# Why is a surface hop rejected when the total kinetic energy exceeds the gap?

**Question.** I run fewest-switches surface hopping and adjust the momenta along the nonadiabatic coupling vector after each hop. My test case is Tully's extended coupling with reflection, to which I added a second, free coordinate. Some upward hops are rejected even though the total kinetic energy is larger than the gap. Which equation fixes the rescaling, which of its roots do I take, and when is a hop forbidden? And how much energy is available for a hop at temperature $T$: does it grow with the number of nuclei?

---

**Answer.** A hop can draw on the kinetic energy of one direction in mass-weighted momentum space, the direction of the coupling vector. If that part is smaller than the gap, the hop is forbidden, whatever the other directions hold. Its thermal average is $k_BT/2$ for any number of coordinates.

## Premises

1. The nuclei are classical, with coordinates $R_a$, masses $M_a$, momenta $P_a$ and velocities $v_a=P_a/M_a$, where $a=1,\dots,n$.
2. The electronic Hamiltonian $H(R)$ is real, with real orthonormal eigenstates and energies $E_k(R)$. The active state is $k$, and a hop to $j$ is proposed at a point where $E_j\neq E_k$.
3. The hop is instantaneous: positions stay fixed, and nuclear kinetic energy plus active-state energy is conserved.
4. The momentum change is parallel to the coupling vector $d_a=\langle j|\partial_a k\rangle$, which is nonzero.
5. A forbidden hop leaves the active state and the momenta unchanged.

Premise 4 has a mechanical motive. Differentiate $H|k\rangle=E_k|k\rangle$ with respect to $R_a$ and project on $\langle j|$. Since $\langle j|k\rangle=0$ and $\langle j|H=E_j\langle j|$,

$$\langle j|\partial_aH|k\rangle+E_jd_a=E_kd_a
\quad\Longrightarrow\quad
-\langle j|\partial_aH|k\rangle=(E_j-E_k)\,d_a .$$

The force element that connects the two states is therefore parallel to $d$, and the rule gives the impulse that same direction.

## The quadratic equation

Write the new momenta as $P_a'=P_a-\gamma d_a$, with one unknown $\gamma$. Energy conservation reads

$$\sum_a\frac{(P_a-\gamma d_a)^2}{2M_a}+E_j=\sum_a\frac{P_a^2}{2M_a}+E_k .$$

Expand the square and cancel the terms $P_a^2/(2M_a)$:

$$\gamma^2\sum_a\frac{d_a^2}{2M_a}-\gamma\sum_a\frac{P_ad_a}{M_a}+E_j-E_k=0 .$$

With $\Delta E=E_j-E_k$ this is

$$\eta\gamma^2-B\gamma+\Delta E=0,\qquad
\eta=\sum_a\frac{d_a^2}{2M_a},\qquad
B=\sum_a v_ad_a .$$

## The frustrated-hop condition

Since $\eta>0$, a real $\gamma$ exists if and only if $D=B^2-4\eta\,\Delta E\ge0$, that is,

$$\boxed{\;\frac{B^2}{4\eta}\ \ge\ E_j-E_k\;}$$

A downward hop has $\Delta E<0$ and satisfies this for every momentum. An upward hop that violates it is called frustrated.

To see what the left side means, use mass-weighted momenta and a unit vector along the mass-weighted coupling:

$$q_a=\frac{P_a}{\sqrt{M_a}},\qquad
e_a=\frac{d_a}{\sqrt{2\eta M_a}},\qquad
\sum_ae_a^2=\frac{1}{2\eta}\sum_a\frac{d_a^2}{M_a}=1 .$$

The component of $q$ along $e$ is

$$u=\sum_aq_ae_a=\frac{1}{\sqrt{2\eta}}\sum_a\frac{P_ad_a}{M_a}=\frac{B}{\sqrt{2\eta}},
\qquad\text{so}\qquad
\frac{u^2}{2}=\frac{B^2}{4\eta}\equiv K_\parallel .$$

The total kinetic energy is $\tfrac12\sum_aq_a^2=K_\parallel+K_\perp$. The rescaling shifts $q$ by $-\gamma\sqrt{2\eta}\,e$, so it leaves $K_\perp$ untouched. The most energy it can remove is $K_\parallel$, reached at $\gamma=B/(2\eta)$, where $u'=0$.

## Which root

For an allowed hop with $B\ne0$, let $s=B/|B|$. The two roots are $(B\mp s\sqrt D)/(2\eta)$. Their numerators have the magnitudes $\big||B|-\sqrt D\big|$ and $|B|+\sqrt D$, so the root of smaller magnitude is

$$\boxed{\;\gamma=\frac{B-s\sqrt{B^2-4\eta\,\Delta E}}{2\eta}\;}$$

(At $D=0$ the two coincide.) The new velocity component along the coupling follows from

$$\sum_a\frac{P_a'd_a}{M_a}=B-2\eta\gamma=s\sqrt D .$$

This root thus keeps the sign of $v\cdot d$ when $D>0$, and it gives $\gamma\to0$ as $\Delta E\to0$. The other root reverses the sign, and for $\Delta E\to0$ it tends to $B/\eta$, a full reversal of the component along $d$.

The arbitrary sign of the electronic states does no harm. Under $d\to\lambda d$ with real $\lambda\neq0$, one has $\eta\to\lambda^2\eta$, $B\to\lambda B$ and $s\sqrt D\to\lambda s\sqrt D$. Hence $\gamma\to\gamma/\lambda$, and the product $\gamma d_a$ is unchanged. The direction of $d$ matters; its length and sign do not.

## The thermal average

Fix the positions, and hence $d$, and let the momenta follow the canonical distribution

$$\exp\!\Big(-\sum_a\frac{P_a^2}{2M_ak_BT}\Big)=\exp\!\Big(-\sum_a\frac{q_a^2}{2k_BT}\Big).$$

The $q_a$ are then independent Gaussian variables with $\langle q_aq_b\rangle=k_BT\,\delta_{ab}$, so

$$\langle K_\parallel\rangle=\frac12\sum_{a,b}e_ae_b\langle q_aq_b\rangle=\frac{k_BT}{2}\sum_ae_a^2=\frac{k_BT}{2}.$$

The number $n$ has dropped out, while the total kinetic energy averages $nk_BT/2$. Being a linear combination of Gaussians, $u$ is itself Gaussian with variance $k_BT$. For $\Delta E>0$, the fraction of momenta that permit the hop is therefore

$$\mathrm{Prob}\Big(\frac{u^2}{2}\ge\Delta E\Big)=\operatorname{erfc}\sqrt{\frac{\Delta E}{k_BT}},$$

again independent of $n$. Both results are averages over canonical momenta at one geometry, not over the hop attempts of a trajectory.

## Your test case in numbers

I use atomic units. The model has coordinates $x$ and $y$, both with mass $M_0$, and

$$H=\begin{pmatrix}\alpha&V(x)\\V(x)&-\alpha\end{pmatrix},\qquad
V(x)=\begin{cases}\beta e^{\kappa x},&x<0\\\beta(2-e^{-\kappa x}),&x\ge0.\end{cases}$$

The assumed parameters are $\alpha$ = 0.0006, $\beta$ = 0.1, $\kappa$ = 0.9 and $M_0$ = 2000.

**Energies and coupling.** The eigenvalues are $E_\pm=\pm\sqrt{\alpha^2+V^2}$. With $\varphi=\tfrac12\arctan(V/\alpha)$, the eigenvectors are $|+\rangle=(\cos\varphi,\sin\varphi)$ and $|-\rangle=(-\sin\varphi,\cos\varphi)$. For a hop from $-$ to $+$,

$$d_x=\langle+|\partial_x-\rangle=-\varphi'=-\frac{\alpha V'}{2(\alpha^2+V^2)},\qquad d_y=0 .$$

Because $d_y=0$, the available energy is $K_\parallel=P_x^2/(2M_0)$. The motion along $y$ cannot pay for the hop.

Take attempts at $x$ = −1.5. There $V'=\kappa V$, the gap is $\Delta E$ = 0.0519, and $d_x$ = −0.0104. Compare two momenta with the same total kinetic energy:

| | First attempt | Second attempt |
|---|---|---|
| $P_x$ | 16 | 12 |
| $P_y$ | 12 | 16 |
| Total kinetic energy | 0.100 | 0.100 |
| Available $K_\parallel$ | 0.0640 | 0.0360 |
| Gap $\Delta E$ | 0.0519 | 0.0519 |
| Hop | allowed | frustrated |

**First attempt.** Here $B<0$, so $s=-1$ and

$$\gamma=\frac{B+\sqrt{B^2-4\eta\,\Delta E}}{2\eta},$$

which gives $\gamma$ = −868. The new momentum $P_x'=P_x-\gamma d_x$ is 6.97, and $P_y$ keeps its value.

After the hop, the energy of the $x$ motion is $\varepsilon=P_x'^2/(2M_0)+E_+$ = 0.0381. The upper surface rises with $x$ towards $\sqrt{\alpha^2+4\beta^2}$ = 0.200, which is higher. If no further hop occurs, the particle turns back where $E_+(x_t)=\varepsilon$:

$$x_t=\frac1\kappa\ln\frac{\sqrt{\varepsilon^2-\alpha^2}}{\beta},$$

at $x_t$ = −1.07. This is the reflection in the model's name.

**Second attempt.** The total kinetic energy exceeds the gap, but $K_\parallel$ does not, so the hop is rejected. By premise 5 the particle keeps $P_x>0$ on the lower surface. That surface falls as $x$ grows, so without a later hop the particle is transmitted.

Which directions of the momentum permit the hop when the total kinetic energy is the same? The plot shows $K_\parallel$ against the angle $\theta$ between the momentum and the $x$ axis, with the position fixed at $x$ = −1.5 and the total kinetic energy at 0.100. The total lies above the gap at every angle, but $K_\parallel$ drops below it at $\theta$ = 43.9°, between the first attempt on the left and the second on the right.

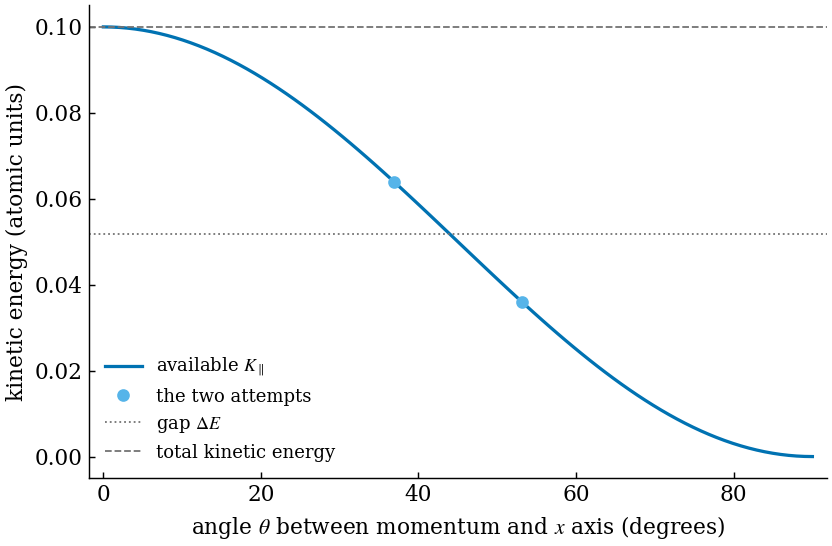

Premise 5 matters here. Suppose your code instead reverses the component along $d$ at a frustrated hop, which is $\gamma=B/\eta$ with no change of state. Then $P_x\to-P_x$, and the energy of the $x$ motion, $P_x^2/(2M_0)+E_-$ = 0.0101, lies above the left-hand limit $-\alpha$ of the lower surface. Without a later hop, the same particle then leaves to the left. Check which convention your code uses before you compare reflection probabilities.